## Logarithmic transmission of a long wide slit

**Result.** Two parallel plates of infinite width have gap $h$ and length $L$. Molecules collide with the walls alone, and each leaves the wall by the cosine law, with none lost there. $W$ is the probability that a molecule entering one mouth, with uniform cosine-law incidence, leaves through the other. With $a=L/h$ and $r=\sqrt{1+a^2}$, for every $a>0$,

$$\frac{a^2}{r^3}\left(\operatorname{arsinh}a+\operatorname{arsinh}\frac1a\right)+\frac{1-a}{r^2}\;\le\; W\;\le\;\frac{\operatorname{arsinh}a}{a}+\frac{(a^2-2)r+2-a^3}{3a^2}.$$

As $a\to\infty$ the bounds become $[\ln(2a)-1]/a$ and $[\ln(2a)-\tfrac12]/a$, up to $O(a^{-2})$. Hence

$$W\sim\frac hL\ln\frac Lh .$$

**Hop density.** The cosine law, integrated over the width, gives the density of the lengthwise displacement $s$ between successive wall hits:

$$K(s)=\int_{-\infty}^{\infty}\frac{h^2\,dz}{\pi(s^2+z^2+h^2)^2}=\frac{h^2}{2(s^2+h^2)^{3/2}} .$$

### Wrong attempt

**This argument is wrong, and so is its answer.**

1. The mean hop length is $\int|s|K\,ds=h$.
2. The mean square hop is therefore $\sigma^2=h^2$.
3. Let the emission rate per unit wall area fall linearly from 1 to 0 along the slit. Ordinary diffusion then carries $\sigma^2/(2L)$ per wall and unit width. Two walls carry $\sigma^2/L$, while $h$ enters the mouth, so $W=\sigma^2/(hL)=h/L$.

### Symptom

Molecules that cross without touching a wall contribute

$$W_0=\frac2h\int_L^\infty(s-L)K(s)\,ds=\sqrt{1+a^2}-a\sim\frac{h}{2L},$$

which tends to half of the claimed total. A finite $\sigma^2$ forbids this. Since $s-L\le s^2/(4L)$, it would give

$$W_0\le\frac{1}{2hL}\int_L^\infty s^2K\,ds,$$

whose integral would vanish as $L\to\infty$. The direct share would then vanish too.

### Faulty line

Line 2 replaces the mean of a square by the square of a mean. In fact

$$\int_{-X}^{X}s^2K\,ds=h^2\left[\operatorname{arsinh}\frac Xh-\frac{X}{\sqrt{X^2+h^2}}\right],$$

which grows as $h^2\ln(X/h)$. The variance diverges, so no ordinary diffusion constant exists.

### Mended derivation

**Transmission as a minimum.** Let $w(x)$ be the probability that a molecule leaving the wall at $x$ exits at $L$. Extend the walls beyond both mouths, and set $w=0$ for $x<0$ and $w=1$ for $x>L$. A landing on an extension marks an exit, so $w(x)=\int K(x-x')w(x')\,dx'$ for $0<x<L$. Define

$$B[u,v]=\iint K(x-x')\,[u(x)-u(x')]\,[v(x)-v(x')]\,dx\,dx'.$$

If $\varphi$ is bounded and vanishes outside $(0,L)$, the symmetry of $K$ gives

$$B[w,\varphi]=2\int\varphi(x)\left[w(x)-\int K(x-x')w(x')\,dx'\right]dx=0.$$

Let $\theta$ be the unit step at $x=0$. Since $w-\theta$ vanishes outside $(0,L)$,

$$B[w,w]=B[w,\theta]=2\int_0^\infty dx\int_{-\infty}^0dx'\,K(x-x')\,w(x)=hW .$$

The last equality holds because extended walls emitting at unit rate send a uniform cosine-law flux through the mouth, in total $h$ per unit width. For any bounded trial $v$ with the same values outside the slit, $B[v,v]=B[w,w]+B[v-w,v-w]\ge hW$.

With $G_v(s)=\int[v(x+s)-v(x)]^2dx$, this reads

$$W=h\int_0^\infty\frac{G_w(s)\,ds}{(s^2+h^2)^{3/2}}\le h\int_0^\infty\frac{G_v(s)\,ds}{(s^2+h^2)^{3/2}} .$$

**Upper bound.** The trial $v=x/L$ inside the slit gives $G_v=s^2/L-s^3/(3L^2)$ for $s\le L$ and $G_v=s-L/3$ for $s\ge L$. Integration yields the stated upper bound.

**Lower bound.** The difference $w(x+s)-w(x)$ integrates to $s$ and vanishes outside an interval of length $L+s$. The Cauchy–Schwarz inequality gives $G_w\ge s^2/(L+s)$, and integration yields the stated lower bound. Both bounds have the leading term $(\ln a)/a$, which proves the result.

The plot below shows the transmission multiplied by $L/h$, against $L/h$ on a logarithmic axis. Both bounds approach straight lines parallel to the leading logarithm, which runs between them, while the wrong answer stays at 1 and falls ever further behind.

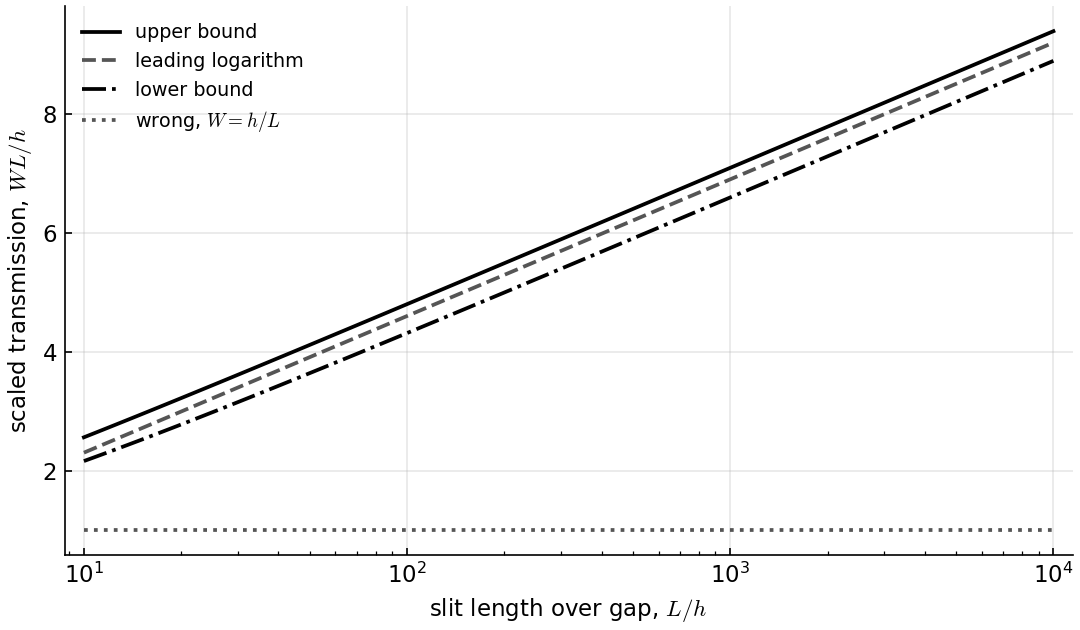

### Size of the error

Water vapour leaves a virtual leak through a gap of 10 µm, 20 mm deep, so $L/h=$ 2000. The plate model gives:

| Quantity | $W$ | Conductance per metre of width at 295 K, cm³/s |
|---|---|---|
| Wrong, $h/L$ | 5.00 × 10⁻⁴ | 0.736 |
| Lower bound | 0.00365 | 5.37 |
| Leading logarithm | 0.00380 | 5.59 |
| Upper bound | 0.00390 | 5.74 |

The conductance per unit width is $\tfrac14h\bar vW$, with $\bar v=\sqrt{8k_BT/(\pi m)}$ and $m=$ 18.015 amu. The slip makes the water flow at a given pressure difference too small by a factor between 7.30 and 7.79. The leading logarithm puts this factor at $\ln(L/h)=$ 7.60.